Plating rate for zero steady stress in a copper film

THE TASK AND ITS CONVENTIONS

A copper film is plated in two stages on a stiff wafer. The task is to find the rate R₀ of the second stage at which each newly buried layer carries zero stress.

Tensile stress is positive. The symbols are:

R: thickness added per unit time in the second stage
L: grain size, the distance between neighbouring grain boundaries
σ_T > 0: stress of a layer at the moment its grain boundaries form
σ_C < 0: stress at which exchange of atoms between surface and boundary stops
D: surface diffusivity
β: dimensionless exchange coefficient
F: film force per unit width, the integral of stress over thickness

The chosen grain size is L = 200 nm. The model uses the assumed parameters βD = 1000 nm²/s, σ_T = 200 MPa and σ_C = −100 MPa. They do not depend on R or L.

The first stage has a fixed recipe. It is given as h₁ = 100 nm thick with a mean stress σ₁ = 150 MPa, so it contributes F₁ = σ₁h₁ = 15 N/m. The total thickness is h_f = 600 nm. Thicknesses count buried layers, whose stress stays fixed. Thermal strain is left out of the model.

THE STRESS OF ONE LAYER

Take a layer of thickness a. Its in-plane size is clamped by the wafer. If atoms enter each boundary and add a width w, the elastic strain of the grains falls by w/L. With the biaxial modulus M, the stress is

σ = σ_T − M w/L.

Let the insertion rate be linear in the distance from the stopping stress:

dw/dt = K(σ − σ_C), with K > 0.

Define β = aMK/D. Then

dσ/dt = −[βD/(aL)] (σ − σ_C).

The layer starts at σ_T and stays exposed for the time a/R. Integration over this time gives the stress with which it is buried:

σ_ss(R) = σ_C + (σ_T − σ_C) exp[−βD/(LR)].

Each layer of the second stage has the same starting stress and the same exposure time, so σ_ss is the same for all of them. It is the steady incremental stress: the force added per unit width, divided by the thickness added.

WRONG ATTEMPT: THE FOLLOWING SOLUTION CONTAINS AN ERROR

Line 1. The film force is the sum of both stages:
F = F₁ + σ_ss(R)(h_f − h₁).

Line 2. The average film stress is
σ_avg = F/h_f.

Line 3. Zero steady stress means σ_avg = 0, hence
σ_ss(R) = −s, with s = F₁/(h_f − h₁).

Line 4. Insert the layer law and solve for the rate:
R_w = βD / {L ln[(σ_T + |σ_C|)/(|σ_C| − s)]}.

Line 5. With the data above, s = 30 MPa and
R_w = 3.44 nm/s.

Wrong conclusion: the steady stress vanishes at 3.44 nm/s.

THE SYMPTOM

Keep plating at R_w beyond h_f. If the steady stress were zero, new layers would add no force and F would stay at zero. The layer law instead gives σ_ss(R_w) = −30 MPa. At a total thickness of 1200 nm the force is −18 N/m, and the average stress has moved from zero to −15 MPa.

Wafer curvature shows the same drift. For a film that is thin compared with a uniform elastic substrate, Stoney's relation makes the curvature change proportional to F. At R_w the wafer returns to its initial curvature at h_f and then bends in the compressive sense as plating continues.

A second symptom lies in the formula itself. The rate R_w depends on the final thickness, although σ_ss(R) does not contain it:

h_f = 600 nm gives R_w = 3.44 nm/s
h_f = 1200 nm gives R_w = 4.02 nm/s
h_f = 2400 nm gives R_w = 4.29 nm/s

For a second stage no thicker than F₁/|σ_C| = 150 nm, line 4 has no solution at a finite positive rate. The required stress −s would then lie at or below σ_C, while σ_ss(R) lies above σ_C at each such rate.

THE FAULTY LINE

Line 3 is at fault. Lines 1 and 2 are correct statements about the whole film, and line 4 correctly solves the condition it receives. The condition itself answers another question: which rate makes the second stage compressive enough to cancel the tensile force of the first?

The two stresses are

average stress: σ_avg = F/h_f
steady incremental stress: σ_ss = dF/dh_f at fixed R.

The first is a ratio and carries the history of the film. The second is a slope, from which the constant F₁ drops out. Setting the ratio to zero leaves the slope at −s, which is nonzero whenever F₁ is nonzero.

THE MENDED DERIVATION

Replace line 3 by the condition on the slope:

σ_ss(R₀) = 0.

With σ_C = −|σ_C|, the layer law becomes

(σ_T + |σ_C|) exp[−βD/(LR₀)] = |σ_C|.

Divide by |σ_C|, take the logarithm and solve for the rate:

βD/(LR₀) = ln(1 + σ_T/|σ_C|)

R₀ = βD / [L ln(1 + σ_T/|σ_C|)].

Since σ_T/|σ_C| is positive, the logarithm is positive and R₀ is a positive, finite rate.

The sign on either side follows from the derivative

dσ_ss/dR = (σ_T + |σ_C|) [βD/(LR²)] exp[−βD/(LR)] > 0.

The steady stress rises with R and passes through zero at R₀. Growth is therefore tensile above R₀ and compressive below it. A faster rate shortens the exposure of each layer, so fewer atoms enter its boundaries and more of the starting tension remains.

For the chosen grain size,

R₀ = 4.55 nm/s.

At this rate F stays at F₁ while the second stage grows. The average stress at h_f is then F₁/h_f = 25 MPa. This tensile average is compatible with zero steady stress: it belongs to the first stage and falls as 1/h_f.

Replacing the condition σ_avg = 0 by σ_ss = 0 moves the required rate from R_w up to R₀. The figure shows both stresses against R for L = 200 nm and h_f = 600 nm, with the first stage and the parameters βD, σ_T and σ_C held at the values above. Between the two zero crossings the film is tensile on average, although each new layer is compressive.

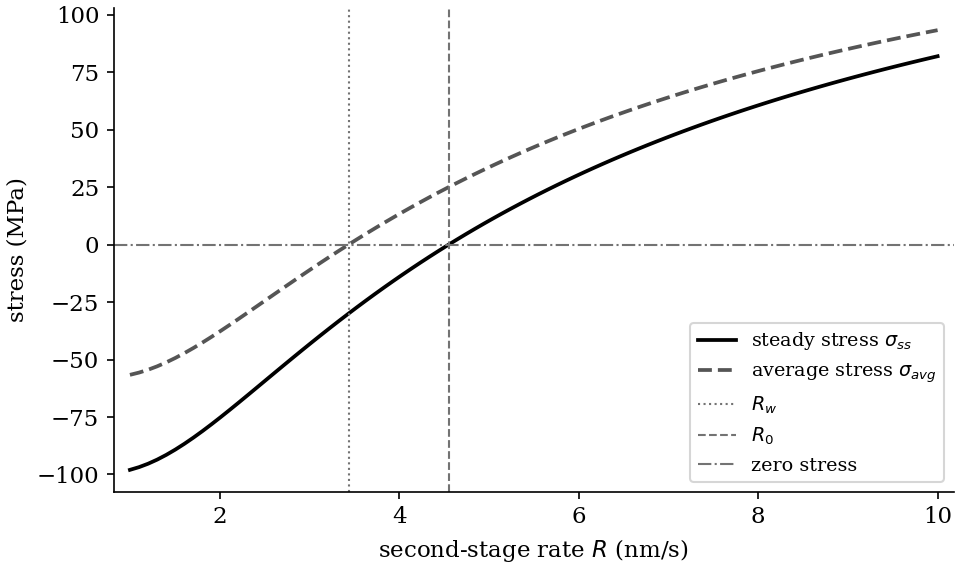

WHAT HAPPENS IN THE BOUNDARIES AT R₀

At R₀ the inserted width cancels the starting stress, so w₀ = Lσ_T/M. For a film with (100) planes parallel to the wafer, zero stress along the film normal gives

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

The compiled room-temperature values for copper, C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (listed by Blaschke), give M = 115 GPa. With the assumed σ_T, the model then inserts w₀ = 0.348 nm at each boundary before a layer is buried. The modulus sets this width, while R₀ depends on it through the product βD alone.

THE SIZE OF THE ERROR

The wrong rate is 1.12 nm/s too low, which is 24.5 % of R₀. The second stage takes 146 s instead of 110 s. Its layers carry −30 MPa instead of zero, and each further micrometre plated at R_w changes the film force by −30 N/m.

The relative error has a compact form. Write Λ = ln(1 + σ_T/|σ_C|) and q = −ln(1 − s/|σ_C|). The logarithm in line 4 equals Λ + q, so

(R₀ − R_w)/R₀ = q/(Λ + q).

For 0 < s < |σ_C|, q is positive and the wrong rate is too low. Grain size and βD have cancelled: with the stresses and thicknesses held fixed, a change of L shifts both rates by the same factor.

L = 100 nm: R₀ = 9.10 nm/s, R_w = 6.87 nm/s
L = 200 nm: R₀ = 4.55 nm/s, R_w = 3.44 nm/s
L = 400 nm: R₀ = 2.28 nm/s, R_w = 1.72 nm/s

As h_f grows without bound, s and q tend to zero and R_w tends to R₀. At any finite thickness above the limit for line 4, the tensile first stage leaves R_w below R₀.

CORRECTING THE RATE FROM TWO FORCE VALUES

The slope can be found from the film force at two thicknesses reached at the same rate R:

σ_ss = [F(h_b) − F(h_a)]/(h_b − h_a).

The contribution F₁ cancels in the difference. In the model run at R_w, the force is zero at 600 nm and −18 N/m at 1200 nm. The slope is −30 MPa, which exposes the compressive growth that the zero average conceals.

The layer law then gives βD/L from this slope:

βD/L = R ln[(σ_T + |σ_C|)/(σ_ss + |σ_C|)].

Inserting it into the result for R₀ yields

R₀ = R ln[(σ_T + |σ_C|)/(σ_ss + |σ_C|)] / ln(1 + σ_T/|σ_C|).

With R = R_w and the slope just found, this returns R₀ = 4.55 nm/s. The correction needs σ_T and σ_C, but no separate value of β, D or L.